Energy spread of N₂⁺ ions at a nitride surface under a 3.2 MHz sheath voltage

PROBLEM

A planar sheath separates a nitrogen plasma from a nitride surface. The ions are N₂⁺, of charge +e and mass M = 28 amu. The potential drop from the sheath edge to the surface is

V(t) = V₀ + V₁ sin ωt, with ω = 2πf and f = 3.2 MHz.

The sheath is a model system with three assumed parameters: the mean drop V₀ = 200 V, the amplitude V₁ = 40 V and the mean ion current density J = 5 A/m². The drop is prescribed at the face of the nitride that meets the plasma, so no property of the nitride enters, and all results are those of the model. Use the following premises.

Premise 1, mean sheath. Ions enter at x = 0 in the limit of vanishing speed and move without collisions to the surface at x = L. The sheath contains no electrons, and the field vanishes at x = 0. The mean sheath is the steady solution for the drop V₀ and the current density J.

Premise 2, relaxation model. The ions respond to an effective voltage W(t) that obeys

dW/dt = (V(t) − W)/τ,   (1)

with a constant relaxation time τ > 0. An ion that reaches the surface at time t has the kinetic energy E = eW(t). Ions arrive at a constant rate, and W has reached its periodic state.

Premise 3, choice of τ. At high frequency the relaxation model is to give the same energy spread as a trajectory calculation. That calculation is made to first order in V₁/V₀, for a potential that keeps the thickness and shape of the mean sheath while its total drop follows V(t).

The energy spread ΔE is the largest arrival energy minus the smallest.

(a) Find the thickness L of the mean sheath and the ion transit time T.

(b) Solve equation (1), derive ΔE and find its low- and high-frequency limits.

(c) Express τ in terms of T and evaluate it.

(d) Evaluate ΔE, the extreme energies and the phase lag of W at 3.2 MHz. Compare ΔE with the two limits and with the trajectory result, and repeat the comparison at 0.32, 1, 10 and 32 MHz.

(e) Derive the ion energy distribution and find the fraction of ions that arrive with more than E* = 220 eV at 3.2 MHz.

(f) With V₀, V₁ and J fixed, find the frequency at which ΔE is 10 eV, and the lowest frequency at which no ion exceeds E*.

Constants: e = 1.602 × 10⁻¹⁹ C, ε₀ = 8.854 × 10⁻¹² C/(V m), 1 amu = 1.661 × 10⁻²⁷ kg.

SOLUTION

(a) Sheath thickness and transit time

Let ψ(x) be the potential drop from the sheath edge to the point x, so that ψ(0) = 0 and ψ(L) = V₀. The electrostatic potential is −ψ, and the force on an ion is e dψ/dx, directed toward the surface. Energy conservation gives the ion speed v = (2eψ/M)^(1/2), and conservation of current gives the ion charge density J/v. Poisson's equation is then

d²ψ/dx² = J/(ε₀v) = (J/ε₀)(M/2e)^(1/2) ψ^(−1/2).

Multiply by dψ/dx and integrate from the edge, where both ψ and dψ/dx vanish:

(dψ/dx)² = 4(J/ε₀)(M/2e)^(1/2) ψ^(1/2).

Taking the positive root and separating variables shows that ψ^(3/4) is proportional to x. The condition ψ(L) = V₀ then gives Child's law,

ψ(x) = V₀(x/L)^(4/3),   L² = 4ε₀v₀V₀/(9J),   (2)

where v₀ = (2eV₀/M)^(1/2) is the speed at the surface.

By (2) the speed at x is v₀(x/L)^(2/3). The time t′ needed to reach x is the integral of dx/v from the edge, t′ = (3L/v₀)(x/L)^(1/3). The trajectory and the transit time are therefore

x = L(t′/T)³,   T = 3L/v₀.   (3)

With M = 4.650 × 10⁻²⁶ kg,

v₀ = [2 × 1.602 × 10⁻¹⁹ C × 200 V / (4.650 × 10⁻²⁶ kg)]^(1/2) = 3.713 × 10⁴ m/s,

since 1 C V/kg = 1 m²/s². Next,

L² = 4 × 8.854 × 10⁻¹² C/(V m) × 3.713 × 10⁴ m/s × 200 V / (9 × 5 A/m²) = 5.844 × 10⁻⁶ m²,

where the numerator has the unit C/s = A. Hence L = 2.42 mm, and

T = 3 × 0.002417 m / (3.713 × 10⁴ m/s) = 195.3 ns.

As a check, the ion charge in transit per unit area is JT = 9.77 × 10⁻⁷ C/m². By Gauss's law it must equal ε₀ times the field at the surface, and indeed 4ε₀V₀/(3L) = 9.77 × 10⁻⁷ C/m².

(b) Energy spread in the relaxation model

Multiply (1) by exp(t/τ). It becomes d[W exp(t/τ)]/dt = (V/τ) exp(t/τ). Integrate from a starting time t₀ to t, and write u for the time counted backward from t:

W(t) = W(t₀) exp[−(t − t₀)/τ] + ∫ (1/τ) exp(−u/τ) V(t − u) du,

with u running from 0 to t − t₀. The first term decays, and the periodic state is the limit t₀ → −∞:

W(t) = ∫ (1/τ) exp(−u/τ) V(t − u) du,   u from 0 to ∞.   (4)

Thus W is an average of the earlier sheath voltage, with a weight whose integral is 1. The constant V₀ passes through this average unchanged. For the oscillating part write sin ωt = Im exp(iωt) and use

∫ (1/τ) exp(−u/τ) exp(−iωu) du = 1/(1 + iωτ),   u from 0 to ∞.

This factor has the modulus (1 + ω²τ²)^(−1/2) and the argument −φ, where φ = arctan ωτ. Therefore

W(t) = V₀ + V₁ sin(ωt − φ)/(1 + ω²τ²)^(1/2).   (5)

Ions arrive at every phase of the cycle, so the sine takes all values from −1 to +1. The arrival energies E = eW fill an interval centred on eV₀, of width

ΔE = 2eV₁/(1 + ω²τ²)^(1/2).   (6)

For ωτ → 0 the denominator tends to 1 and the lag φ tends to zero. Then W follows V(t), and the spread tends to

ΔE_low = 2eV₁.

For ωτ → ∞ the ratio of the denominator to ωτ tends to 1 and φ tends to π/2. The spread falls as 1/ω, along the asymptote

ΔE_high = 2eV₁/(ωτ).

Squaring and inverting (6) shows how the model joins the two limits:

1/ΔE² = 1/ΔE_low² + 1/ΔE_high².   (7)

It follows that ΔE lies below both limiting expressions at every finite, nonzero frequency. The two expressions are equal at ωτ = 1, that is, at the crossover frequency f_c = 1/(2πτ), where ΔE = 2eV₁/√2.

(c) The relaxation time

By premise 3 the drop from the edge to x is now V(t)(x/L)^(4/3). Let tₓ be the time at which a given ion passes x. Its arrival energy is the work done on it:

E = e ∫ V(tₓ) (d/dx)(x/L)^(4/3) dx,   x from 0 to L.

The part V₀ contributes eV₀, whatever the times tₓ are. The oscillating part already carries the factor V₁, so to first order it is evaluated on the unperturbed trajectory (3). An ion that arrives at time t passed x at tₓ = t − u, where u = T − t′. By (3),

(x/L)^(4/3) = (1 − u/T)⁴.

Changing the variable of integration from x to u gives

E(t) = e ∫ (4/T)(1 − u/T)³ V(t − u) du,   u from 0 to T.   (8)

This is an average of the same form as (4), with a cubic weight in place of the exponential one. Put θ = ωT, z = u/T and p = iθ. Then E = eV₀ + eV₁ Im[H exp(iωt)], where

H = ∫ 4(1 − z)³ exp(−pz) dz,   z from 0 to 1.

Repeated integration by parts ends because the fourth derivative of the cubic vanishes, and gives

H = 4/p − 12/p² + 24/p³ − 24[1 − exp(−p)]/p⁴.

The real and imaginary parts are

Re H = 12/θ² − 24(1 − cos θ)/θ⁴,
Im H = −4/θ + 24/θ³ − 24(sin θ)/θ⁴,   (9)

and the trajectory calculation gives the spread

ΔE_traj = 2eV₁|H|.   (10)

For θ → 0 the integral H tends to 1, so (10) has the same low-frequency limit as (6) for any τ. For θ → ∞ the leading term of (9) is −4/θ, so θ|H| tends to 4 and ΔE_traj approaches 8eV₁/(ωT). Equating this to ΔE_high = 2eV₁/(ωτ) fixes

τ = T/4 = 3L/(4v₀).   (11)

With this choice the weights in (4) and (8) have the same value at u = 0, the moment of arrival. Numerically,

τ = 195.3 ns / 4 = 48.84 ns,

f_c = 1/(2π × 4.884 × 10⁻⁸ s) = 3.26 MHz.

(d) Values at 3.2 MHz

The angular frequency is ω = 2.011 × 10⁷ s⁻¹. Hence

ωτ = 2.011 × 10⁷ s⁻¹ × 4.884 × 10⁻⁸ s = 0.9819,

(1 + ω²τ²)^(1/2) = 1.401.

A charge e that falls through 1 V gains 1 eV, so 2eV₁ = 80 eV. Equation (6) gives

ΔE = 80 eV / 1.401 = 57.1 eV.

The half-width is a = ΔE/2 = 28.54 eV, and the extreme energies are

E_min = eV₀ − a = 171.5 eV,
E_max = eV₀ + a = 228.5 eV.

The phase lag is φ = arctan(0.9819) = 0.776 rad, or 44.5°. In the relaxation model the fastest ions therefore arrive a time φ/ω = 38.6 ns after the maximum of the sheath voltage.

The limiting expressions give ΔE_low = 80 eV and ΔE_high = 81.5 eV. They exceed the value from (6) by 40 % and 43 %, because the operating frequency lies close to f_c, where the two terms of (7) are equal.

For the trajectory calculation θ = ωT = 3.928. Equation (9) gives Re H = 0.606 and Im H = −0.551, so |H| = 0.819 and ΔE_traj = 65.5 eV. The relaxation model, which shares both limits with the first-order trajectory result, lies 13 % below it at this frequency.

The mean sheath does not depend on f, so T and τ keep their values at the other frequencies. In every row below ΔE_low = 80 eV.

f (MHz) | ωτ | ΔE (eV) | ΔE_high (eV) | ΔE_traj (eV)
0.32 | 0.0982 | 79.6 | 815 | 79.8
1 | 0.307 | 76.5 | 261 | 78.4
3.2 | 0.982 | 57.1 | 81.5 | 65.5
10 | 3.07 | 24.8 | 26.1 | 25.8
32 | 9.82 | 8.11 | 8.15 | 8.14

In the first row ΔE is within 1 % of ΔE_low, and in the last row it is within 1 % of ΔE_high. In both of these rows it is also within 1 % of ΔE_traj.

The energy spread from (6) is plotted against frequency on logarithmic axes, together with the trajectory result (10), for fixed V₀ = 200 V, V₁ = 40 V and J = 5 A/m². Both curves leave the plateau ΔE_low = 80 eV and approach the asymptote ΔE_high, which falls as 1/f and crosses the plateau at f_c = 3.26 MHz. The two calculations differ appreciably only in the bend around f_c, where the relaxation model gives the smaller spread.

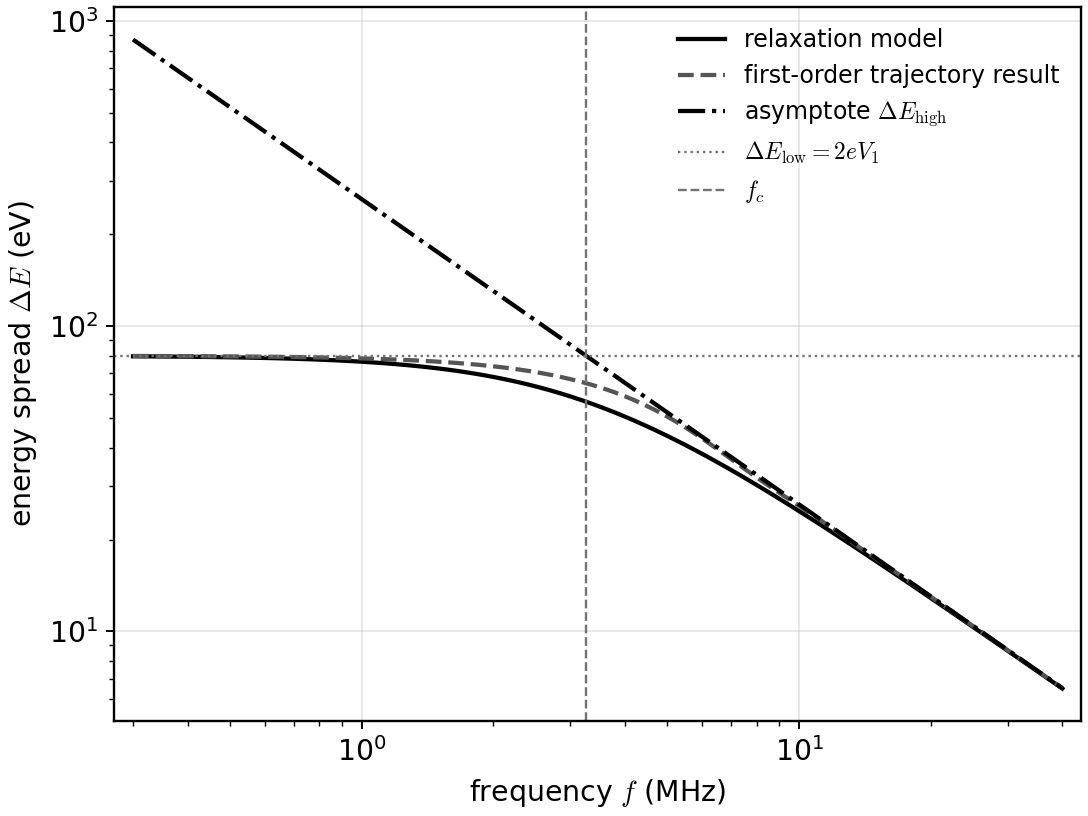

(e) Energy distribution

By (5) the arrival energy is E = eV₀ + a sin χ, with the phase χ = ωt − φ. The arrival rate is constant by premise 2, so a phase interval dχ holds the fraction dχ/(2π) of the ions. Each energy between E_min and E_max occurs at two phases in a cycle, and at both of them

|dE/dχ| = a|cos χ| = [a² − (E − eV₀)²]^(1/2).

Adding the two contributions gives the fraction of ions per unit energy,

g(E) = 1/(π[a² − (E − eV₀)²]^(1/2))   for |E − eV₀| < a,   (12)

and g = 0 outside this interval. The substitution y = (E − eV₀)/a turns g dE into dy/[π(1 − y²)^(1/2)], whose integral from −1 to 1 is 1, so g is normalised.

The distribution is symmetric about eV₀, which makes the mean energy 200 eV at every frequency. It has its minimum at the centre,

g(eV₀) = 1/(π × 28.54 eV) = 0.0112 eV⁻¹,

and rises to an integrable singularity at each end. The spread (6) is thus also the separation of the two peaks of the distribution.

For E* inside the interval, put y* = (E* − eV₀)/a. Integrating (12) from E* to E_max gives the fraction of ions above E*:

P = (1/π) arccos y*.   (13)

Here y* = 20 eV / 28.54 eV = 0.701, so P = 0.253. In the low-frequency limit a becomes eV₁, and the same formula gives P = 0.333.

(f) Frequencies for a prescribed spread

The spread (6) decreases monotonically with frequency, so each value between 0 and 2eV₁ is reached at one frequency. Solving (6) for ωτ = f/f_c gives

f = f_c [(2eV₁/ΔE)² − 1]^(1/2).   (14)

For ΔE = 10 eV,

f = 3.259 MHz × [(80 eV / 10 eV)² − 1]^(1/2) = 25.9 MHz.

No ion exceeds E* when E_max ≤ E*, that is, when ΔE ≤ 2(E* − eV₀) = 40 eV. By (14) the lowest frequency that meets this condition is

f = 3.259 MHz × [(80 eV / 40 eV)² − 1]^(1/2) = 5.64 MHz.

Raising the frequency from 3.2 MHz to 5.64 MHz therefore lowers the fraction of ions above 220 eV from 25.3 % to zero in this model, while the mean ion energy stays at 200 eV.